# Appendix: Null-collision sampling and the missed-collision error

An electron of mass $m_e$, kinetic energy $\varepsilon$ and nonrelativistic speed $v=\sqrt{2\varepsilon/m_e}$ moves through atoms at rest with uniform number density $n$. With the collision cross-section $\sigma(\varepsilon)$, its true collision frequency is

$$\nu(\varepsilon)=n\,\sigma(\varepsilon)\,v(\varepsilon).$$

The probability of a collision in an infinitesimal time $dt$ is $\nu\,dt$, and each collision is instantaneous. The null-collision method adds a fictitious process of frequency $\nu_{\max}-\nu(\varepsilon)$ that leaves the velocity unchanged. The total frequency is then the constant $\nu_{\max}$. The added frequency must not be negative, so $\nu_{\max}\ge\nu(\varepsilon)$ is required at every energy the electron reaches.

An event of the total process is called a candidate. It is either real or null. The time step is $\Delta t$, and $a=\nu_{\max}\Delta t$ is the mean number of candidates per step.

## Problem 1. The bound on the collision frequency

A model cross-section has the form

$$\sigma(\varepsilon)=\sigma_p\,\frac{4x}{(1+x)^2},\qquad x=\frac{\varepsilon}{\varepsilon_p}.$$

Show that it peaks at $\varepsilon_p$ with the value $\sigma_p$. Find the smallest $\nu_{\max}$ that serves at all energies. What rate results if the frequency at the cross-section peak is used as the bound instead?

**Solution.** The derivative

$$\frac{d}{dx}\frac{4x}{(1+x)^2}=\frac{4(1-x)}{(1+x)^3}$$

changes sign from plus to minus at $x=1$, where $\sigma=\sigma_p$. The bound concerns the product $\sigma v$, however, and $v$ grows as $\sqrt{x}$. With $v_p=\sqrt{2\varepsilon_p/m_e}$ and $\nu_p=n\sigma_pv_p$,

$$\nu=\nu_p\,g(x),\qquad g(x)=\frac{4x^{3/2}}{(1+x)^2},\qquad g'(x)=\frac{2\sqrt{x}\,(3-x)}{(1+x)^3}.$$

The frequency therefore peaks at $x=3$, which is three times the energy of the cross-section peak. The smallest admissible bound is

$$\nu_{\max}=g(3)\,\nu_p=\frac{3\sqrt3}{4}\,\nu_p .$$

Suppose that $\nu_p$ is taken as the bound. Candidates then arrive at the rate $\nu_p$, and the acceptance ratio $\nu/\nu_p=g(x)$ exceeds one wherever $g>1$. A comparison of this ratio with a random number between 0 and 1 accepts every candidate there, so the sampled rate is $\nu_p$ instead of $g\nu_p$. The lost fraction is $1-1/g$, and at $x=3$ it equals $1-4/(3\sqrt3)$, or 23.0 percent.

The affected range begins at $x=1$. To find its end, put $s=\sqrt{x}$ in $g=1$:

$$s^4-4s^3+2s^2+1=(s-1)(s^3-3s^2-s-1)=0.$$

The cubic factor has the real root $s=$ 3.38, so the range ends at $x=$ 11.4. This loss does not depend on the time step, and a shorter step does not remove it.

## Problem 2. Recovery of the true rates

Between real collisions the electron follows a deterministic trajectory, along which its frequency is a known function $\nu(t)\le\nu_{\max}$. Candidates arrive as a Poisson process of rate $\nu_{\max}$, and a candidate at time $t$ is declared real with probability $\nu(t)/\nu_{\max}$. Show that real collisions have the correct distribution in time. Extend the result to several collision types.

**Solution.** Let the flight begin at $t=0$. For a Poisson process, the probability density for exactly $k$ candidates up to time $t$, at the ordered times $t_1<\dots<t_k$, is $\nu_{\max}^k e^{-\nu_{\max}t}$. All of them are null with probability $\prod_i[1-\nu(t_i)/\nu_{\max}]$. The product of the two expressions is

$$e^{-\nu_{\max}t}\prod_{i=1}^{k}w(t_i),\qquad w(t)=\nu_{\max}-\nu(t).$$

Null events do not alter the trajectory, so $w(t)$ is the same function whatever their number. The integrand is symmetric in the times, and the ordered region is one of $k!$ equivalent regions. Integration over it gives $W^k/k!$ with $W=\int_0^t w\,dt'$. The probability of no real collision up to $t$ is the sum over $k$:

$$S(t)=e^{-\nu_{\max}t}\sum_{k=0}^{\infty}\frac{W^k}{k!}=e^{-\nu_{\max}t+W}=\exp\left(-\int_0^t\nu(t')\,dt'\right).$$

This is the survival probability of the true process, and $\nu_{\max}$ has dropped out. The density of the first real collision time is $-dS/dt=\nu(t)S(t)$.

For several types with $\nu=\sum_j\nu_j$, a candidate is assigned to type $j$ with probability $\nu_j/\nu_{\max}$ and is null with the remaining probability. The density for a first real collision of type $j$ at time $t$ is then $\nu_j(t)S(t)$, again the true one. After the collision the argument restarts with the new velocity, because a Poisson process has no memory.

The candidate times follow from random numbers $u$ uniform on $(0,1)$. The interval $\tau=-\ln u/\nu_{\max}$ satisfies $\tau>t$ when $u<e^{-\nu_{\max}t}$, which has probability $e^{-\nu_{\max}t}$. Sampling with these intervals thus reproduces the energy-dependent rates without a time-step error in the collision count.

## Problem 3. Candidates lost by a cap of one per step

A stepwise scheme allows at most one candidate per step, with probability $P=1-e^{-a}$. Find the fraction $f$ of candidates that it misses, and enclose $f$ between simple bounds.

**Solution.** The number $k$ of candidates in a step has the Poisson probabilities $p_k=e^{-a}a^k/k!$ and the mean $a$. The value $P=1-p_0$ is the correct probability that at least one candidate occurs. A step with $k\ge2$ candidates retains one and loses $k-1$. The mean loss is

$$\sum_{k=2}^{\infty}(k-1)\,p_k=a-(1-e^{-a}),$$

and division by the true mean $a$ gives

$$f(a)=1-\frac{1-e^{-a}}{a}=\frac1a\int_0^a(1-e^{-s})\,ds .$$

The integral has a direct meaning. A candidate that arrives when the mean count since the start of the step is $s$ is lost if another has preceded it in that step, and this has probability $1-e^{-s}$. The fraction $f$ is the average of this probability over the step. Since $1-e^{-s}$ increases with $s$, its average $f$ increases with $a$.

For $r>0$ one has $1-r<e^{-r}<1$. Integration from 0 to $s$ yields $s-s^2/2<1-e^{-s}<s$. Averaging over $0<s<a$ gives

$$\frac a2-\frac{a^2}{6}<f(a)<\frac a2 .$$

To leading order the missed fraction is therefore

$$f\simeq\frac a2=\frac{\nu_{\max}\Delta t}{2}.$$

The factor $1/2$ comes from steps with two candidates: their probability is $a^2/2$ to leading order, each loses one candidate, and the mean count is $a$.

The upper bound also provides a rule for the step. If a missed fraction $f_0$ is tolerated, the choice $\Delta t=2f_0/\nu_{\max}$ keeps $f$ below $f_0$.

How far does the leading estimate $a/2$ hold as the step grows? The figure shows the missed fraction $f(a)$ between its two bounds, as a function of $a=\nu_{\max}\Delta t$ alone. The three curves merge at small $a$; toward $a=1$ the estimate $a/2$ lies visibly too high, while $f$ stays close to the lower bound.

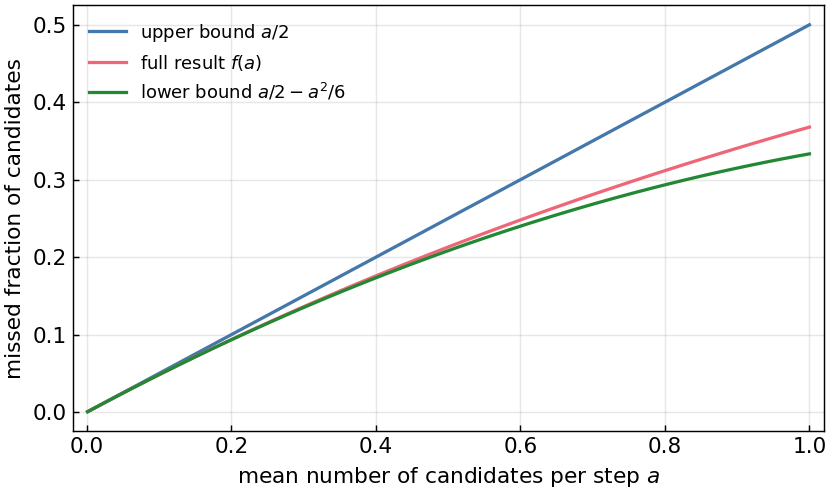

## Problem 4. Real collisions at constant speed

Let the collisions be elastic, with atoms that stay fixed, and let no field act during the step. How many real collisions does the capped scheme produce, and how long is the mean time between them?

**Solution.** A fixed atom takes up no energy in an elastic collision. The electron changes direction and keeps its speed, so $\nu$ is constant. The true mean number of real collisions per step is $\nu\Delta t$. In the capped scheme a real collision occurs with probability

$$q=\frac{\nu}{\nu_{\max}}\left(1-e^{-a}\right)=\nu\Delta t\,[1-f(a)].$$

The missed fraction of real collisions equals that of the candidates. It contains $\nu_{\max}$ and not $\nu$, so it is the same at every energy. The sampled mean rate is

$$\nu_{\rm s}(\varepsilon)=\nu(\varepsilon)\,[1-f(a)],$$

which is the true rate in a gas of density $n(1-f)$.

Successive steps are independent, so the number of steps up to and including the next real collision has a geometric distribution with mean $1/q$. The mean time between real collisions is

$$\frac{\Delta t}{q}=\frac{1}{\nu\,(1-f)}\simeq\frac1\nu\left(1+\frac{\nu_{\max}\Delta t}{2}\right).$$

If the null process is omitted and the cap is applied with probability $1-e^{-\nu\Delta t}$, the argument of Problem 3 holds with $\nu$ in place of $\nu_{\max}$. The missed fraction is then $\nu\Delta t/2$ to leading order. The null process thus exchanges an error that varies with energy for a uniform one, set by the largest frequency.

## Problem 5. Collisions that change the frequency

Now let the first real collision in a step change the frequency from $\nu$ to $\nu'$, and let it stay at $\nu'$ for the rest of the step. Find the missed fraction of real collisions to first order in $\Delta t$.

**Solution.** At time $t$ in the step the electron has frequency $\nu$ with probability $e^{-\nu t}$ and frequency $\nu'$ otherwise. The true mean number of real collisions is

$$R=\int_0^{\Delta t}\left[\nu e^{-\nu t}+\nu'(1-e^{-\nu t})\right]dt=\nu'\Delta t+\frac{\nu-\nu'}{\nu}\left(1-e^{-\nu\Delta t}\right).$$

Expansion to second order gives

$$R\simeq\nu\Delta t\left[1+\frac{(\nu'-\nu)\Delta t}{2}\right].$$

The capped scheme decides with the frequency at the start of the step and yields $q\simeq\nu\Delta t(1-\nu_{\max}\Delta t/2)$. The missed fraction is

$$1-\frac qR\simeq\frac{(\nu_{\max}+\nu'-\nu)\,\Delta t}{2}.$$

For $\nu'=\nu$ this returns the result of Problem 4. For $\nu'=0$ and $\nu=\nu_{\max}$ it vanishes, as it must: the true process then has at most one collision per step, and the cap removes nothing. The fraction $\nu_{\max}\Delta t/2$ thus applies to candidates in general, and to real collisions that leave the frequency unchanged.

## Problem 6. Restoring the mean count

Keep the cap of one candidate per step and the premises of Problem 4, with $a\le1$. Which candidate probability gives the correct mean number of real collisions, and what happens to the variance?

**Solution.** A candidate probability $P$ gives $\nu P/\nu_{\max}$ real collisions per step on average. This equals $\nu\Delta t$ if

$$P=\nu_{\max}\Delta t=a,$$

which is a probability because $a\le1$. The mean time between real collisions becomes $\Delta t/(\nu\Delta t)=1/\nu$, the true value.

The count in a step is 0 or 1, so its variance is $\nu\Delta t(1-\nu\Delta t)$. The Poisson count of the true process has the variance $\nu\Delta t$. The mean is restored, while the variance of the count is too small by the fraction $\nu\Delta t$.

## Problem 7. Electrons in argon at 20 mTorr

Electrons move through argon as the process gas at 20 mTorr and 300 K. Describe elastic scattering by the cross-section of Problem 1, with an assumed peak energy $\varepsilon_p=$ 10 eV and an assumed peak value $\sigma_p=$ 1.5 × 10⁻¹⁹ m². The atoms are fixed and no field acts during a collision step. Find $\nu_{\max}$, the missed fraction for a step of 0.2 ns, and the longest step that misses at most 1 percent of the collisions.

**Solution.** The numbers below belong to this model cross-section. The ideal-gas law gives $n=p/(k_BT)=$ 6.44 × 10²⁰ m⁻³. At the cross-section peak the speed is $v_p=$ 1.88 × 10⁶ m/s and the frequency is $\nu_p=$ 1.81 × 10⁸ s⁻¹. By Problem 1 the bound lies at 30 eV and not at 10 eV:

$$\nu_{\max}=\frac{3\sqrt3}{4}\,n\sigma_pv_p ,$$

which is 2.35 × 10⁸ s⁻¹. The use of $\nu_p$ as the bound would distort the rates between 10 eV and 114 eV.

For three step lengths, the mean candidate number, the leading estimate and the full missed fraction are:

| $\Delta t$ (ns) | $a=\nu_{\max}\Delta t$ | $a/2$ (percent) | $f(a)$ (percent) |
|---|---|---|---|
| 0.05 | 0.0118 | 0.588 | 0.586 |
| 0.2 | 0.0471 | 2.35 | 2.32 |
| 1 | 0.235 | 11.8 | 10.9 |

At $\Delta t=$ 0.2 ns the scheme misses 2.32 percent of the collisions. For 10⁵ simulated electrons, the mean number of candidates per step should be 4710. The capped scheme supplies 4600 and loses 109.

The sampled rates at this step follow from Problem 4:

| $\varepsilon$ (eV) | $\nu/\nu_{\max}$ | true $\nu$ (s⁻¹) | sampled $\nu_{\rm s}$ (s⁻¹) |
|---|---|---|---|
| 2 | 0.191 | 4.50 × 10⁷ | 4.40 × 10⁷ |
| 10 | 0.770 | 1.81 × 10⁸ | 1.77 × 10⁸ |
| 30 | 1 | 2.35 × 10⁸ | 2.30 × 10⁸ |
| 100 | 0.805 | 1.89 × 10⁸ | 1.85 × 10⁸ |

The acceptance ratio carries the energy dependence, and the cap lowers every rate by the same factor. In their mean collision rates, the electrons behave as if the gas pressure were 19.5 mTorr.

For a tolerance of 1 percent, the rule of Problem 3 gives $\Delta t=2f_0/\nu_{\max}=$ 0.0850 ns. Because $f$ increases with $a$, the longest permitted step solves $f(a)=f_0$, which gives $a=$ 0.02013 and $\Delta t=$ 0.0856 ns. If the step of 0.2 ns is to be kept, the candidate probability $P=a=$ 0.0471 of Problem 6 restores the mean rate at every energy in the table.